# Oscillating valley splitting in a thin film with two sharp interfaces

A film whose conduction band has two equivalent minima has a twofold degenerate ground subband as long as the minima are uncoupled. A sharp interface couples them, and the couplings at the two interfaces add with a relative phase set by the thickness. The resulting splitting is derived here twice: by degenerate perturbation theory, and from the phase that a wave gathers in a round trip across the film.

## Model and statement of the result

The film occupies $-t/2<z<t/2$. The potential $V(z)$ is zero in the film and equals $V_0>0$ in the two barriers, which extend to infinity. The band has two parabolic minima, the valleys, at wave vectors $+k_0$ and $-k_0$ along $z$, so that their separation is $2k_0$. The effective mass $m$ along $z$ is the same in both valleys, and the same in the film and the barriers. The in-plane wave vector is zero, there is no applied field, and spin is left out of the counting of states.

The wave function is written as

$$\psi=F_+(z)\,e^{ik_0z}u_+(\mathbf r)+F_-(z)\,e^{-ik_0z}u_-(\mathbf r),$$

where $u_\pm$ are the periodic parts of the Bloch functions at the minima. The envelopes are treated as independent components of a column $\mathbf F=(F_+,F_-)^T$, normalised by $\int\mathbf F^\dagger\mathbf F\,dz=1$. The model is defined by the Hamiltonian

$$H=-\frac{\hbar^2}{2m}\frac{d^2}{dz^2}+V(z)+v\sum_{i=L,R}\delta(z-z_i)\,M_i,\qquad M_i=\begin{pmatrix}0&e^{-2ik_0z_i}\\ e^{2ik_0z_i}&0\end{pmatrix},\tag{1}$$

with $z_L=-t/2$ and $z_R=t/2$. The first two terms multiply the unit matrix. The factor $e^{-2ik_0z_i}$ is the product of the two carrier waves in a matrix element from valley $-k_0$ to valley $+k_0$, taken at the interface. The contact coupling $v$ has the dimension of energy times length. It is real, equal at the two interfaces and independent of $t$. The contact term has no part diagonal in the valleys.

With the abbreviation $\theta=k_0t$ the interface matrices are

$$M_R=\begin{pmatrix}0&e^{-i\theta}\\ e^{i\theta}&0\end{pmatrix},\qquad M_L=\begin{pmatrix}0&e^{i\theta}\\ e^{-i\theta}&0\end{pmatrix}.\tag{2}$$

Each is Hermitian and traceless, and its square is the unit matrix. For an energy $0<E<V_0$ we define four inverse lengths,

$$k=\frac{\sqrt{2mE}}{\hbar},\qquad \kappa=\frac{\sqrt{2m(V_0-E)}}{\hbar},\qquad K=\frac{\sqrt{2mV_0}}{\hbar},\qquad g=\frac{2mv}{\hbar^2},\tag{3}$$

so that $k^2+\kappa^2=K^2$. The valley splitting $\Delta$ is the full energy difference between the two lowest levels. The result to be derived is that, for high barriers, $\kappa t\gg1$, and weak coupling, $|g|\ll\kappa$, the leading term of $\Delta$ is

$$\boxed{\;\Delta_\infty=\frac{8\pi^2\,|v\cos(k_0t)|}{\kappa^2t^3}\;}\tag{4}$$

Here $\kappa$ is the decay constant of the ground state at $v=0$.

## First derivation: degenerate perturbation theory

### The uncoupled ground state

At $v=0$ each component of $\mathbf F$ obeys the equation of a finite square well. Its ground state, of energy $E_1$, is even and has no node:

$$f(z)=\begin{cases}A\cos kz,&|z|\le t/2,\\ A\cos(kt/2)\,e^{-\kappa(|z|-t/2)},&|z|>t/2.\end{cases}\tag{5}$$

This function is continuous by construction. Because the masses are equal, its derivative is continuous too, which requires $k\tan(kt/2)=\kappa$ with $0<kt<\pi$. Together with $k^2+\kappa^2=K^2$ this gives

$$\cos\frac{kt}{2}=\frac{k}{K},\qquad \sin\frac{kt}{2}=\frac{\kappa}{K}.\tag{6}$$

The normalisation integral has a part from the film and a part from the two tails. Using Eq. (6), and hence $\sin kt=2k\kappa/K^2$, we find

$$\frac1{A^2}=\frac t2+\frac{\sin kt}{2k}+\frac{\cos^2(kt/2)}{\kappa}=\frac t2+\frac{\kappa}{K^2}+\frac{k^2}{\kappa K^2}=\frac t2+\frac1\kappa.\tag{7}$$

The probability density is the same at the two interfaces. By Eqs. (6) and (7) it equals

$$\rho=f^2(\pm t/2)=\frac{2k^2}{K^2\,(t+2/\kappa)}.\tag{8}$$

### The coupling within the doublet

The level $E_1$ has the two eigenstates $(f,0)^T$ and $(0,f)^T$, and a finite gap separates it from the rest of the spectrum. To first order in $v$ the energy shifts are therefore the eigenvalues of the contact term in this two-dimensional space. The diagonal elements vanish. The off-diagonal element is the sum of one contribution from each interface,

$$w=v\sum_i f^2(z_i)\,e^{-2ik_0z_i}=v\rho\left(e^{i\theta}+e^{-i\theta}\right)=2v\rho\cos\theta.\tag{9}$$

Since $w$ is real, the eigenstates are $(f,\pm f)^T/\sqrt2$, with energies $E_1\pm w$. The two states exchange their order whenever $\cos\theta$ changes sign. The splitting linear in $v$ is $2|w|$, that is,

$$\Delta_{\rm lin}=4\rho\,|v\cos\theta|=\frac{8k^2\,|v\cos\theta|}{K^2\,(t+2/\kappa)}.\tag{10}$$

No condition on the barrier height has been used so far.

### High barriers

Put $x=kt$ and $\varepsilon=1/(\kappa t)$. The matching condition $\tan(x/2)=1/(\varepsilon x)$ becomes $x=\pi-2\arctan(\varepsilon x)$. Since $x<\pi$, the arctangent can be expanded for small $\varepsilon$, with the result

$$x=\frac{\pi}{1+2\varepsilon}+O(\varepsilon^3).\tag{11}$$

In the same variables $K^2=\kappa^2(1+\varepsilon^2x^2)$ and $t+2/\kappa=t(1+2\varepsilon)$. Equation (10) then reads

$$\Delta_{\rm lin}=\frac{8|v\cos\theta|}{\kappa^2t^3}\,\frac{x^2}{(1+2\varepsilon)(1+\varepsilon^2x^2)}=\frac{8\pi^2|v\cos\theta|}{\kappa^2t^3}\left[1-6\varepsilon+(24-\pi^2)\varepsilon^2+O(\varepsilon^3)\right].\tag{12}$$

The leading term is Eq. (4). The three powers of $1/t$ come from the interface density $\rho\to2\pi^2/(\kappa^2t^3)$. One power is the normalisation $A^2\to2/t$. The other two are the square of the factor $k/K\to\pi/(\kappa t)$ by which the envelope at the interface is smaller than at the centre.

## Second derivation: the phase of a round trip

This route finds the levels as the energies at which a wave reproduces itself after one reflection at each interface. It uses neither the function $f$ nor a normalisation integral.

### Reflection at one interface

Integrating $H\mathbf F=E\mathbf F$ across an interface shows that $\mathbf F$ is continuous while its derivative jumps:

$$\mathbf F'(z_i+0)-\mathbf F'(z_i-0)=g\,M_i\,\mathbf F(z_i).$$

Let $\xi$ be the coordinate that points out of the film and vanishes at the interface, so that $\xi=z-t/2$ on the right and $\xi=-z-t/2$ on the left. In the barrier both components of a bound state decay as $e^{-\kappa\xi}$. On the film side of either interface the jump condition therefore becomes

$$\frac{d\mathbf F}{d\xi}=-(\kappa+gM_i)\,\mathbf F\qquad(\xi\to0^-).\tag{13}$$

Inside the film write $\mathbf F=\mathbf c\,e^{ik\xi}+r_i\,\mathbf c\,e^{-ik\xi}$, where the column $\mathbf c$ is the incident amplitude and $r_i$ is a $2\times2$ reflection matrix. Equation (13) must hold for every $\mathbf c$, which gives

$$(\kappa+gM_i-ik)\,r_i=-(\kappa+gM_i+ik).$$

The matrix $M_i$ has the eigenvalues $s=\pm1$. A wave incident in one of its eigenvectors is reflected into the same eigenvector, as from a plain barrier with decay constant $\kappa+sg$. Its reflection amplitude is

$$-\frac{\kappa+sg+ik}{\kappa+sg-ik}=-e^{2i\alpha_s},\qquad \alpha_s=\arctan\frac{k}{\kappa+sg}.\tag{14}$$

We take $|g|<\kappa$, so that both angles lie between $0$ and $\pi/2$. Introduce their sum $\phi=\alpha_++\alpha_-$ and their difference $\eta=\alpha_--\alpha_+$. Then $2\alpha_s=\phi-s\eta$, and replacing $s$ by the matrix of which it is the eigenvalue gives

$$r_i=-e^{i\phi}e^{-i\eta M_i}=-e^{i\phi}\left(\cos\eta-iM_i\sin\eta\right).\tag{15}$$

The subtraction formula for the tangent yields

$$\tan\eta=\frac{2gk}{K^2-g^2}.\tag{16}$$

Thus a reflection leaves the electron in its valley with probability $\cos^2\eta$ and transfers it to the other valley with probability $\sin^2\eta$.

### The quantisation condition

Follow a wave that arrives at the right interface with amplitude $\mathbf c$. It is reflected by $r_R$, gains the factor $e^{ikt}$ in crossing the film, is reflected by $r_L$, and gains $e^{ikt}$ again on the way back. A stationary state exists if it returns unchanged:

$$e^{2i(kt+\phi)}\,U\,\mathbf c=\mathbf c,\qquad U=\left(\cos\eta-iM_L\sin\eta\right)\left(\cos\eta-iM_R\sin\eta\right).\tag{17}$$

Both factors of $U$ are unitary and have unit determinant. The eigenvalues of $U$ are therefore of the form $e^{\pm2i\chi}$, and the trace fixes them. From Eq. (2), $M_LM_R$ is diagonal with the entries $e^{2i\theta}$ and $e^{-2i\theta}$. The terms linear in $M_L$ and $M_R$ have no trace, so

$$\cos2\chi=\tfrac12\operatorname{tr}U=\cos^2\eta-\sin^2\eta\cos2\theta=1-2\sin^2\eta\cos^2\theta.\tag{18}$$

Comparison with $\cos2\chi=1-2\sin^2\chi$ allows the choice $\sin\chi=\sin\eta\cos\theta$, with $|\chi|<\pi/2$. Equation (17) has a solution when the total phase belonging to one of the two eigenvalues is a multiple of $2\pi$:

$$kt+\phi-p\chi=n\pi,\qquad \chi=\arcsin(\sin\eta\cos\theta),\qquad p=\pm1.\tag{19}$$

Because $|\chi|\le|\eta|<\phi$, the left side is positive and $n=1,2,\dots$ The ground doublet consists of the two roots $k^{(p)}$ with $n=1$, and its splitting is $\Delta=|E^{(+)}-E^{(-)}|$ with $E^{(p)}=\hbar^2(k^{(p)})^2/2m$. Equation (19) involves no expansion in the coupling or in the barrier height.

### Weak coupling and high barriers

Reversing the sign of $g$ interchanges $\alpha_+$ and $\alpha_-$. Hence $\phi$ is even in $g$, while $\eta$ and $\chi$ are odd. For small $g$, Eqs. (14) and (16) give

$$\phi=2\arcsin\frac kK+O(g^2),\qquad \chi=\frac{2gk\cos\theta}{K^2}+O(g^3).$$

At $g=0$ the two roots coincide at the value $k$ that solves $kt+2\arcsin(k/K)=\pi$. The derivative of the left side of this equation with respect to $k$ is $t+2/\kappa$. The term $p\chi$ therefore moves the root by $p\chi/(t+2/\kappa)$. Multiplying by $dE/dk=\hbar^2k/m$ and using $\hbar^2g/m=2v$, we obtain to first order

$$E^{(p)}-E_1=p\,\frac{4vk^2\cos\theta}{K^2\,(t+2/\kappa)}.\tag{20}$$

The difference of the two shifts agrees with Eq. (10). For $\kappa t\gg1$ the ratio $k/\kappa<\pi/(\kappa t)$ tends to zero. Then $K\to\kappa$, $k\to\pi/t$ and $t+2/\kappa\to t$, and the difference becomes $8\pi^2|v\cos\theta|/(\kappa^2t^3)$. This is Eq. (4) again.

### High barriers at finite coupling

The limit can also be taken at a fixed ratio $|g|/\kappa<1$. Subtracting the two conditions (19) with $n=1$ gives

$$\left(k^{(+)}-k^{(-)}\right)t+\phi(k^{(+)})-\phi(k^{(-)})=\chi(k^{(+)})+\chi(k^{(-)}).$$

For $(\kappa-|g|)t\gg1$ the angles $\alpha_s$ are small, and both roots approach $\pi/t$. The derivative $d\phi/dk$ is of order $1/(\kappa-|g|)$, which is small compared with $t$, so the first term dominates the left side. On the right, $\chi\to2gk\cos\theta/(\kappa^2-g^2)$. The roots thus differ by $2\chi/t$, and multiplication by $\hbar^2k/m$ gives

$$\Delta\to\frac{8\pi^2|v\cos\theta|}{(\kappa^2-g^2)\,t^3}=\frac{\Delta_\infty}{1-g^2/\kappa^2}.\tag{21}$$

## What each route assumes

### Premises common to both

Both routes start from Eq. (1) and treat $m$, $k_0$, $V_0$ and $v$ as given. Flat interfaces conserve the in-plane wave vector and make the problem one-dimensional. The equality of the masses in film and barrier enters through the matching of derivatives, in Eq. (6) for the first route and in Eq. (13) for the second. Equal barriers and the absence of a field give the two interfaces the same weight, which appears as a common density $\rho$ in one route and as common angles $\phi$ and $\eta$ in the other. Both routes need $\kappa t\gg1$ to pass from Eq. (10) to Eq. (4). By Eq. (12), the leading relative correction in that step is $-6/(\kappa t)$.

### The perturbative route

The first route assumes from the outset that the splitting may be truncated at first order in $v$. It works with the uncoupled envelope and neglects its deformation by the contact term, so the calculation as given supplies no bound on $v$. In exchange, Eq. (9) needs no more than the values of the envelope at the interfaces, and it shows directly what each premise about the couplings does.

If the couplings are real but unequal, the matrix element is $w=\rho\,(v_Le^{i\theta}+v_Re^{-i\theta})$, and

$$\Delta_{\rm lin}=2\rho\sqrt{v_L^2+v_R^2+2v_Lv_R\cos2\theta}.\tag{22}$$

For couplings of the same sign, the splitting at $\cos\theta=0$ is then $2\rho|v_R-v_L|$. The zeros of Eq. (4) therefore rest on the equality of the couplings. If instead the upper off-diagonal elements carry complex couplings $v_R=ve^{i\beta}$ and $v_L=ve^{-i\beta}$, then $w=2v\rho\cos(\theta-\beta)$. The premise of real couplings thus fixes the thicknesses at which the zeros lie. Finally, a contact term proportional to the unit matrix would add the same energy to both diagonal elements and leave the first-order splitting unchanged.

### The round-trip route

The second route assumes a constant potential in the film, so that a crossing is described by the single factor $e^{ikt}$. It also assumes uniform barriers, so that a reflection is described by a single decay constant. In place of a small coupling it needs the inequality $|g|<\kappa$, which fixed the branch of the angles in Eq. (14). Three consequences follow that lie beyond first order.

First, $\chi$ vanishes when $\cos k_0t=0$, and the two conditions (19) then coincide. The zeros of Eq. (4) persist for every coupling with $|g|<\kappa$.

Second, reversing $v$ leaves $\phi$ unchanged and reverses $\chi$, so it interchanges the two roots. The difference $E^{(+)}-E^{(-)}$ is odd in $v$, and the splitting has no term of second order.

Third, Eq. (21) identifies $|g|/\kappa$ as the quantity that must be small for the first route to hold at high barriers. A splitting that is small compared with the confinement energy is not sufficient. With $E_1\to\hbar^2\pi^2/(2mt^2)$, Eq. (21) gives $\Delta/E_1\to8|g\cos\theta|/[(\kappa^2-g^2)t]$. This ratio tends to zero in a thick film at any fixed $|g|/\kappa<1$, whereas the factor $1/(1-g^2/\kappa^2)$ by which $\Delta$ exceeds $\Delta_\infty$ remains.

## A change of one atomic layer in a model film

We represent a (001) silicon film by a model with five assumed parameters. The lattice is of the diamond type with a cubic lattice constant $a$ of 0.54 nm. The valleys lie at the fraction 0.85 of $2\pi/a$. The mass $m$ is 0.9 free-electron masses, the barrier height $V_0$ is 3 eV, and the coupling $v$ is 50 meV nm. All the numbers below belong to this model.

The atomic planes along $z$ are $d=a/4$ apart, which is 0.135 nm, and a film of $N$ layers is assigned the thickness $t=Nd$. One added layer advances $\theta$ by $k_0d$, or 76.5 degrees. To see what this does to the splitting, write $k_0=2\pi/a-q$. Then $\theta=N\pi/2-qt$, and

$$|\cos k_0t|=\begin{cases}|\cos qt|,&N\text{ even},\\ |\sin qt|,&N\text{ odd}.\end{cases}\tag{23}$$

Films with even and with odd $N$ thus lie on two separate branches. The oscillating factor of each branch has the period $\pi/q$ in thickness, here 1.80 nm or 13.3 layers. The zeros of one branch fall at the maxima of this factor on the other, and each added layer moves the film from one branch to the other.

The table lists the splitting for five consecutive thicknesses. It compares the limiting formula (4), the first-order formula (10) and the numerical solution of Eq. (19).

| $N$ | $t$ (nm) | $\lvert\cos k_0t\rvert$ | Eq. (4) (meV) | Eq. (10) (meV) | Eq. (19) (meV) |
|---|---|---|---|---|---|
| 28 | 3.780 | 0.951 | 0.989 | 0.817 | 0.830 |
| 29 | 3.915 | 0.522 | 0.489 | 0.406 | 0.413 |
| 30 | 4.050 | 0.707 | 0.598 | 0.500 | 0.508 |
| 31 | 4.185 | 0.853 | 0.653 | 0.549 | 0.558 |
| 32 | 4.320 | 0.309 | 0.215 | 0.182 | 0.185 |

For 30 layers the confinement energy $E_1$ is 22.7 meV, the product $\kappa t$ is 34.0, and $g/\kappa$ is 0.141. The finite barrier lowers the splitting from Eq. (4) to Eq. (10) by the factor 0.836; the three terms in the bracket of Eq. (12) give 0.836. The finite coupling then raises it by the factor 1.017, to be compared with the high-barrier value 1.020 from Eq. (21).

In going from 29 to 30 layers, the factor $t^{-3}$ is multiplied by 0.903 and the oscillating factor by 1.35. The oscillation prevails, and the thicker film has the larger splitting: the ratio is 1.22 by Eq. (4) and 1.23 by Eq. (19). In going from 31 to 32 layers both factors decrease, and the ratio is 0.329 by Eq. (4) and 0.331 by Eq. (19). In this step a change of 3.2 percent in thickness removes more than half of the splitting.

The number of layers $N$ is varied continuously in the figure, with the five model parameters held fixed, to trace the first-order splitting (10) on the two branches of Eq. (23); actual films lie at the even integers on one curve and at the odd integers on the other. The branches oscillate under the common bound $4\rho|v|$, which falls with thickness, and each touches it where the other vanishes. The points are the solutions of Eq. (19) for the five films of the table, which alternate between the branches and lie slightly above the first-order values.

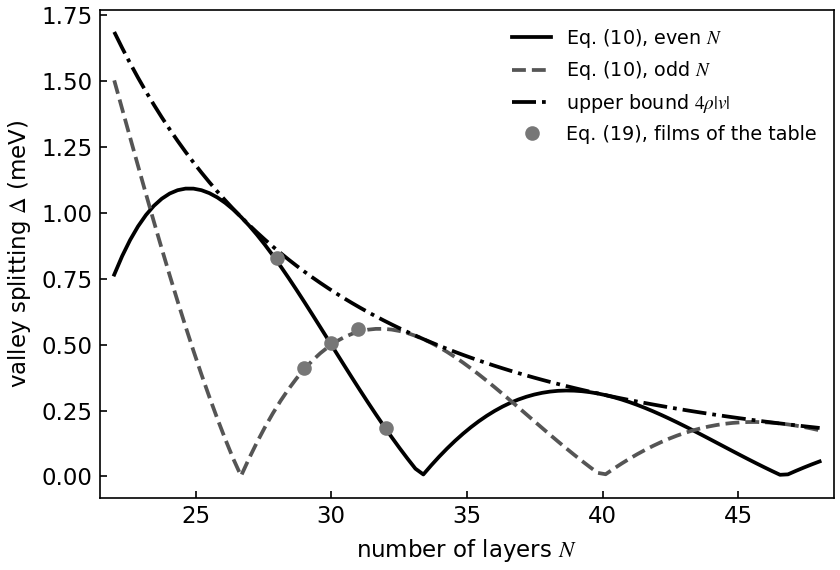

